Why is the Carnot efficiency the least likely value of a fluctuating efficiency?

Question

Take a small engine that runs for a time t, for instance H₂ effusing through a tiny hole from a hot reservoir into a cold one. The work W and the absorbed heat Q are random, so W/Q is random too. I would like to see a derivation of the statement that at long times the Carnot value is the least likely of all. How can it be less likely than a value above Carnot, which for Q > 0 needs negative entropy production? What has to be assumed, and how does it work out for effusion?

Answer

"Least likely" refers to the exponential rate at which a probability decays with t. The derivation expresses that rate through the joint generating function of work and heat, and then uses the fluctuation theorem to locate its maximum.

1. Definitions and premises

Let Q be the heat taken from a hot reservoir at temperature T_h and W the work delivered. Apart from energy stored in the engine, the cold reservoir at T_c < T_h receives Q − W. In units of Boltzmann's constant k, the entropy produced in the reservoirs is (Q − W)/(kT_c) − Q/(kT_h). Split it into an output part and an input part,

S_out = −W/(kT_c),   S_in = η_C Q/(kT_c),   (1)

where η_C = 1 − T_c/T_h is the Carnot efficiency. Their rates over one run are σ_out = S_out/t and σ_in = S_in/t. For a run with σ_in ≠ 0, define the stochastic efficiency

η_t = −σ_out/σ_in = (W/Q)/η_C.   (2)

With this scaling the reversible (Carnot) value is η = 1. The rate function of the efficiency is

J(η) = −lim(δ→0) lim(t→∞) (1/t) ln Prob(|η_t − η| < δ),   (3)

with the long-time limit taken first. The larger J(η), the faster the probability of finding an efficiency near η decays. The scaled cumulant generating function is

φ(g₁, g₂) = lim(t→∞) (1/t) ln Z(g₁, g₂),
Z(g₁, g₂) = ⟨exp(g₁S_out + g₂S_in)⟩.   (4)

The first argument belongs to the output and the second to the input. Normalisation gives φ(0, 0) = 0, and the two first derivatives of φ at the origin are the long-time means ⟨σ_out⟩ and ⟨σ_in⟩.

There are four premises.

P1, microscopic reversibility. Each history ω of the engine has a time-reversed history ω†, in which S_out and S_in have the opposite signs. If P is the path probability under the driving protocol and P† that under the reversed protocol, then

P[ω] = P†[ω†] exp(S_out[ω] + S_in[ω] + B[ω]).   (5)

The term B collects the contributions of the engine's own initial and final states. It is bounded, |B| ≤ B₀, with B₀ independent of t.

P2, steady or time-symmetric driving. The protocol is either constant, or periodic and the same when read backwards over the run, so that P† = P.

P3, regularity. The limit φ exists. It is finite on an open convex region D containing the origin and is +∞ outside. In D it is smooth with a positive definite Hessian, hence strictly convex. It tends to +∞ at the edge of D, and it grows faster than linearly at infinity.

P4, operation as an engine. On average heat is absorbed and work is delivered: ⟨σ_in⟩ > 0 and ⟨σ_out⟩ < 0.

2. The symmetry of φ

Write the average in (4) as a sum over histories and insert (5) with P† = P:

Z(g₁, g₂) = ∑ P[ω†] exp((1 + g₁)S_out[ω] + (1 + g₂)S_in[ω] + B[ω]).

Time reversal maps the histories one to one onto themselves, so we may rename ω† as ω. Both entropies change sign, and

Z(g₁, g₂) = ∑ P[ω] exp((−1 − g₁)S_out[ω] + (−1 − g₂)S_in[ω] + B[ω†]).

The right side lies between exp(−B₀) and exp(B₀) times Z(−1 − g₁, −1 − g₂). After taking the logarithm and dividing by t, these factors contribute at most B₀/t, which tends to zero. Therefore

φ(g₁, g₂) = φ(−1 − g₁, −1 − g₂).   (6)

This is the fluctuation theorem for the two entropy flows: φ is unchanged by inversion through the point (−½, −½).

3. From the two flows to their ratio

Let x and y denote values of σ_out and σ_in. P3 supplies the conditions of the Gärtner–Ellis theorem, so the pair obeys a large deviation principle with the rate function

I(x, y) = max over g₁, g₂ of [g₁x + g₂y − φ(g₁, g₂)].   (7)

Because φ grows faster than linearly, the maximum exists for every (x, y). Thus I is finite on the whole plane. It is convex, being a maximum of linear functions, and smooth, because the Hessian of φ is invertible. The sets on which I stays below a given bound are bounded, because φ is finite near the origin.

The event |η_t − η| < δ is an open double wedge in the (x, y) plane, around the line x + ηy = 0. The large deviation principle bounds its decay rate between the infimum of I over the wedge and the infimum over its closure, which adds the two edges and the origin. Since I is continuous, the two infima are equal. The origin therefore counts as a candidate, although the ratio is undefined there.

Now let δ → 0. The minimising points stay in the bounded set I ≤ I(0, 0), so they accumulate on the line. The line itself lies in every closed wedge. Hence

J(η) = min over y of I(−ηy, y).   (8)

To express this through φ, bound it from both sides.

For the lower bound, restrict the maximum in (7) to points (g₁, g₂) = (g, ηg). For any (x, y) on the line and any g,

I(x, y) ≥ g(x + ηy) − φ(g, ηg) = −φ(g, ηg).

So J(η) is at least as large as minus the minimum of φ(g, ηg).

For the upper bound, let g* be the position of that minimum, which exists by P3. Define x* = ∂φ/∂g₁ and y* = ∂φ/∂g₂, both evaluated at (g*, ηg*). The condition that the derivative of φ(g, ηg) vanishes at g* reads

x* + ηy* = 0,

so (x*, y*) lies on the line. For this pair the bracket in (7) is stationary at (g*, ηg*). The bracket is concave, so its stationary point is its maximum, and

I(x*, y*) = g*(x* + ηy*) − φ(g*, ηg*) = −φ(g*, ηg*).

The lower bound is attained, which proves

J(η) = −min over g of φ(g, ηg).   (9)

In words: draw the straight line of slope η through the origin of the (g₁, g₂) plane. The lowest value of φ along it is −J(η).

4. The most likely efficiency

Every such line contains the origin, where φ = 0, so J(η) ≥ 0. By strict convexity, J(η) = 0 precisely when the derivative of φ(g, ηg) vanishes at g = 0. That derivative is ⟨σ_out⟩ + η⟨σ_in⟩. Hence J has a single zero, at the macroscopic efficiency:

J(η_mac) = 0,   η_mac = −⟨σ_out⟩/⟨σ_in⟩.   (10)

By (6), the strictly convex function φ(g, g) vanishes at g = −1 as well as at g = 0. Its slope at g = 0 is therefore positive, which is the second law, ⟨σ_out⟩ + ⟨σ_in⟩ > 0. Together with P4 this gives 0 < η_mac < 1.

5. The least likely efficiency

By P3, φ has one global minimum. The inversion (6) maps a minimum to a minimum, so this point must be its own image: g₁ = −1 − g₁ and g₂ = −1 − g₂. It is the point (−½, −½).

The minimum along a line cannot lie below the global minimum, and it equals the global minimum precisely when the line passes through (−½, −½). The line of slope η does so for η = 1 and for no other slope. With (9),

J(η) < J(1) = −φ(−½, −½) = I(0, 0)   for all η ≠ 1.   (11)

The last equality is (7) at x = y = 0. This is the result: under P1 to P4, the Carnot value has the largest decay rate of all efficiencies. The time symmetry P2 entered through (6), where it fixed the position of the minimum of φ.

For η → +∞ and for η → −∞, the line in (8) turns into the line y = 0. The argument of section 3, applied to that line, gives the common limit

J(∞) = −min over g of φ(0, g).   (12)

It is positive because ⟨σ_in⟩ ≠ 0. It is smaller than J(1) because the axis g₁ = 0 misses the point (−½, −½).

6. Why values above Carnot are more likely

Write (7) for the point (−x, −y), replace g₁ by −1 − g₁ and g₂ by −1 − g₂ in the maximisation, and use (6). This gives

I(−x, −y) = I(x, y) + x + y.   (13)

The points (x, y) and (−x, −y) have the same efficiency. Of the two, the one with positive entropy production x + y has the smaller rate.

On the Carnot line x + y = 0, so I is even along that line. An even convex function is smallest at the origin. The dominant runs with the Carnot efficiency are thus those in which the engine stalls, with work and heat both vanishing per unit time.

The origin lies on the line of every other efficiency too, and there a lower rate is available. Differentiating (13) at the origin gives ∂I/∂x = ∂I/∂y = −½. The slope of I(−ηy, y) at y = 0 is then (η − 1)/2, which is nonzero for η ≠ 1.

For η < 1 the slope is negative and the minimum lies at y > 0. For η > 1 it is positive and the minimum lies at y < 0, with x = −ηy > 0. In both cases the entropy production x + y = (1 − η)y is positive. So the dominant runs with η > 1 have Q < 0 and W < 0: the machine consumes work and pumps heat into the hot reservoir. The ratio exceeds the Carnot value without any negative entropy production.

7. The effusion engine

Take two reservoirs of H₂, labelled i = h, c, with fixed temperatures T_i, pressures p_i and number densities n_i = p_i/(kT_i). As a model, assume a classical ideal gas of rigid rotors of mass m and rotational temperature Θ, without vibration. The reservoirs are joined by a hole of area A. Assume that each molecule reaching the hole passes without a collision, that both reservoirs stay in equilibrium, and that the crossings are independent Poisson events.

The chemical potentials are

μ_i = kT_i ln(n_i λ_i³/z_i),   λ_i = h/√(2πmkT_i),   z_i = T_i/(2Θ).   (14)

Here h in λ_i is Planck's constant, and z_i is the classical rotational partition function with symmetry number 2. Nuclear spin states are not counted, and energy is measured from a molecule that neither moves nor rotates. These conventions fix the μ_i and with them the split into work and heat.

Molecules of speed v at an angle θ to the normal reach the hole at a rate An v cos θ times the Maxwell density. The integral of cos θ over the hemisphere is π, so the rate for speeds in dv is

An (m/(2πkT))^(3/2) π v³ exp(−mv²/(2kT)) dv.

In terms of the kinetic energy K = mv²/2 this is r K exp(−K/kT) dK/(kT)², with the total rate

r = Ap/√(2πmkT).   (15)

The rotational energy ε comes from two quadratic degrees of freedom. It is independent of the velocity and has the density exp(−ε/kT)/(kT). Convolving the two distributions gives the crossing rate from reservoir i per unit total energy E = K + ε:

w_i(E) = r_i E² exp(−E/kT_i)/(2(kT_i)³) = C E² exp(−(E − μ_i)/kT_i).   (16)

The second form follows from (14) and (15). The constant C = πmA/(2h³kΘ) is the same for both sides.

Let N molecules and an energy U pass, net, from hot to cold. The work is the chemical work W = ΔμN, with Δμ = μ_c − μ_h > 0, and the heat drawn from the hot side is Q = U − μ_hN. By (1), one crossing from hot to cold at energy E contributes

s_out = −Δμ/(kT_c),   s_in = η_C(E − μ_h)/(kT_c),

and a crossing from cold to hot contributes the opposite amounts. From (16),

w_h(E)/w_c(E) = exp((E − μ_c)/kT_c − (E − μ_h)/kT_h) = exp(s_out + s_in).   (17)

The probability density of a history is exp(−(r_h + r_c)t) times one factor w for each crossing. Reversing the history exchanges w_h and w_c in each factor, so (17) gives P1 with B = 0. The rates are constant, so P2 holds.

For a Poisson number ν of mean M, ⟨exp(uν)⟩ = exp(M(exp(u) − 1)). The crossings in different energy intervals and directions are independent, so their contributions to ln Z add:

φ = ∫ dE [w_h(exp(u) − 1) + w_c(exp(−u) − 1)],   u = g₁s_out + g₂s_in,   (18)

with E running from 0 to ∞. The exponent is linear in energy, u = a + bE, where

a = −(g₁Δμ + g₂η_Cμ_h)/(kT_c),   b = g₂η_C/(kT_c).

Using ∫ E² exp(−κE) dE = 2/κ³ for κ > 0,

φ = r_h[exp(a)/(1 − bkT_h)³ − 1] + r_c[exp(−a)/(1 + bkT_c)³ − 1].   (19)

The region D is the strip −1/(kT_c) < b < 1/(kT_h). The function diverges at both edges and grows exponentially with |a|. Its second derivative along a direction (d₁, d₂) is the integral of (d₁s_out + d₂s_in)² with a positive weight. This is positive, because s_out is a nonzero constant while s_in varies with E. So P3 holds.

The mean energy of a crossing molecule is 3kT_i by (16). The mean power and heat current are therefore

⟨W⟩/t = Δμ(r_h − r_c),
⟨Q⟩/t = 3k(r_hT_h − r_cT_c) − μ_h(r_h − r_c).   (20)

P4 holds when both are positive, and then η_mac = ⟨W⟩/(η_C⟨Q⟩).

At g₁ = g₂ = −½, equation (17) turns both w_h exp(u) and w_c exp(−u) into √(w_h w_c). Equations (11) and (18) then give the height of the maximum:

J(1) = ∫ dE (√w_h − √w_c)²
= r_h + r_c − 2√(r_h r_c) [2√(T_hT_c)/(T_h + T_c)]³.   (21)

At η = 0 we have b = 0, and minimising (19) over a gives J(0) = (√r_h − √r_c)². Neither of these two values depends on Θ.

8. Numbers

Take T_h = 600 K, p_h = 2 Pa, T_c = 300 K, p_c = 1 Pa, A = 100 nm² and m = 2.016 amu, with an assumed rotational temperature Θ = 90 K. The results are those of the model gas of section 7.

Equations (14) and (15) give

μ_h = −1.31 eV,   μ_c = −0.612 eV,
r_h = 1.52 × 10⁷ s⁻¹,   r_c = 1.07 × 10⁷ s⁻¹.

The net flow runs from hot to cold, up a step in chemical potential of Δμ = 0.702 eV. By (20), the mean power is 4.99 × 10⁻¹³ W and the mean heat current is 1.18 × 10⁻¹² W, so P4 holds. Their ratio is 0.424, against η_C = 0.500, which makes η_mac = 0.847.

Minimising (19) along the lines prescribed by (9) and (12) gives:

η = 0:   J/r_c = 0.0358
η = 0.7:   J/r_c = 0.0131
η = 0.847 (macroscopic):   J/r_c = 0
η = 0.9:   J/r_c = 0.0153
η = 0.95:   J/r_c = 0.145
η = 1 (Carnot):   J/r_c = 0.421
η = 1.05:   J/r_c = 0.270
η = 1.2:   J/r_c = 0.114
η = 2:   J/r_c = 0.0604
η → ±∞:   J/r_c = 0.0477

The rate vanishes at the macroscopic efficiency and is largest at the Carnot value, where (21) gives J(1) = 4.51 × 10⁶ s⁻¹. In this model engine, the probability of finding W/Q near η_C decays at 8.8 times the rate that applies in the limit of arbitrarily large W/Q.

The decay rate falls to zero at η_mac = 0.847, rises to a narrow peak at the Carnot value η = 1, and then descends towards the limit J(∞)/r_c = 0.0477, so that efficiencies above Carnot are more likely at long times than Carnot itself. The curve is J(η)/r_c, found by minimising (19) along the line of each slope η, with the reservoirs held at T_h = 600 K, p_h = 2 Pa and T_c = 300 K, p_c = 1 Pa.

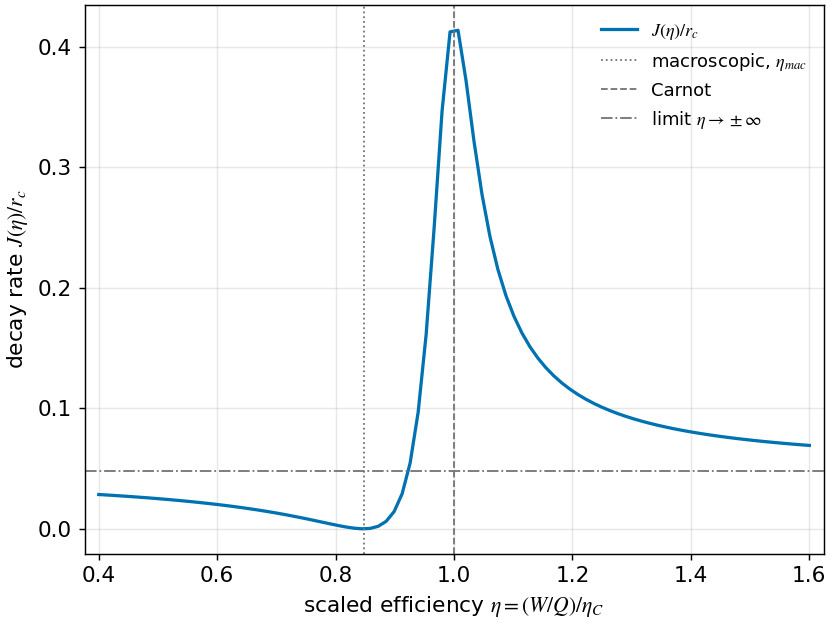

